# Why the shorter waves vanish in thin layers

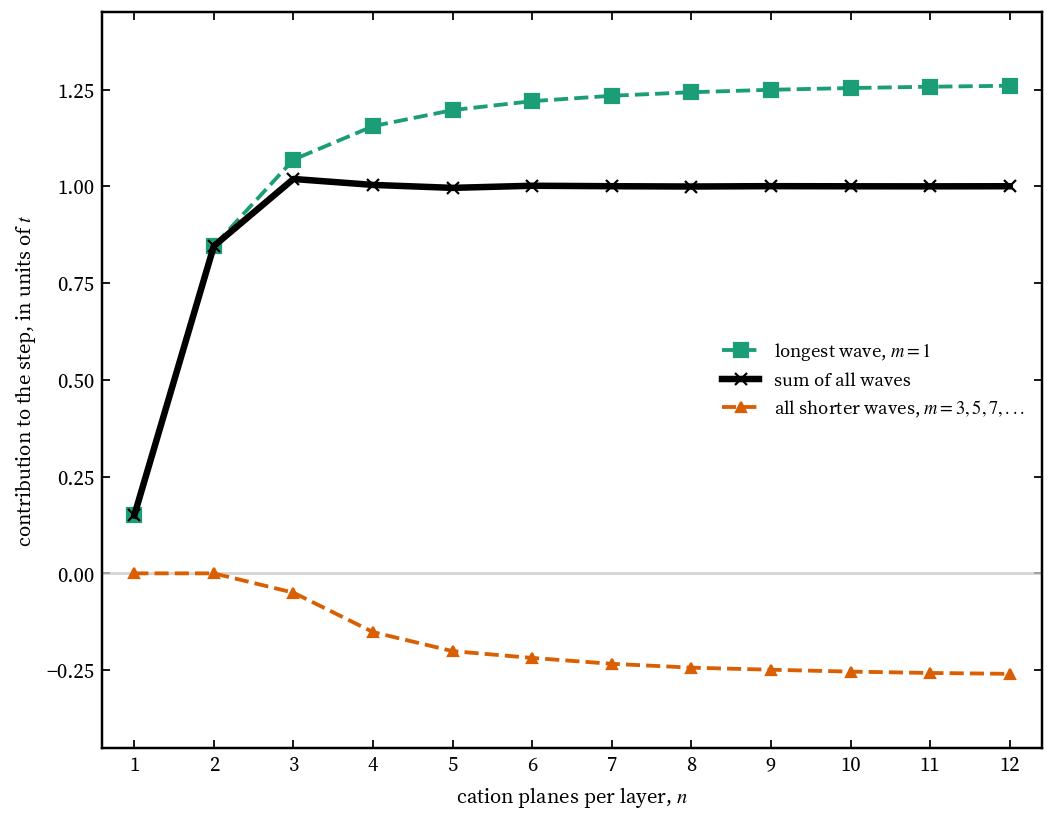

The model superlattice alternates $n$ cation planes of A with $n$ of B, using fixed atomic potentials and a common anion. Its potential step between layer centres is built from waves with $q=m/n$, in units of $2\pi/a$ ($a$ is the lattice constant), with $m$ odd.

A wave contributes only if the two cations differ at its $q$. Here that difference is chosen as $t(1-q^2/q_c^2)^3$, and zero beyond a cutoff $q_c$. The cutoff isn't plotted, but the teal squares contain it: their height is $4/\pi$ times the difference at $q=1/n$, divided by $t$.

Read $0.15\pm0.01$ at $n=1$ and $0.85\pm0.01$ at $n=2$. The cube root of their ratio is $r=0.561$, so

$$\frac{1-1/q_c^2}{1-1/(4q_c^2)}=r,\qquad \frac1{q_c^2}=\frac{1-r}{1-r/4}=0.511.$$

Hence $q_c=1.40\pm0.02$, the error coming from reading alone.

Now find the last orange triangle on the zero line. The longest of the shorter waves, $m=3$, has $q=3/n$ there, still above $q_c$. One more plane per layer brings it below, and the triangles leave zero. The shorter waves vanish because the cations are identical at those wavelengths.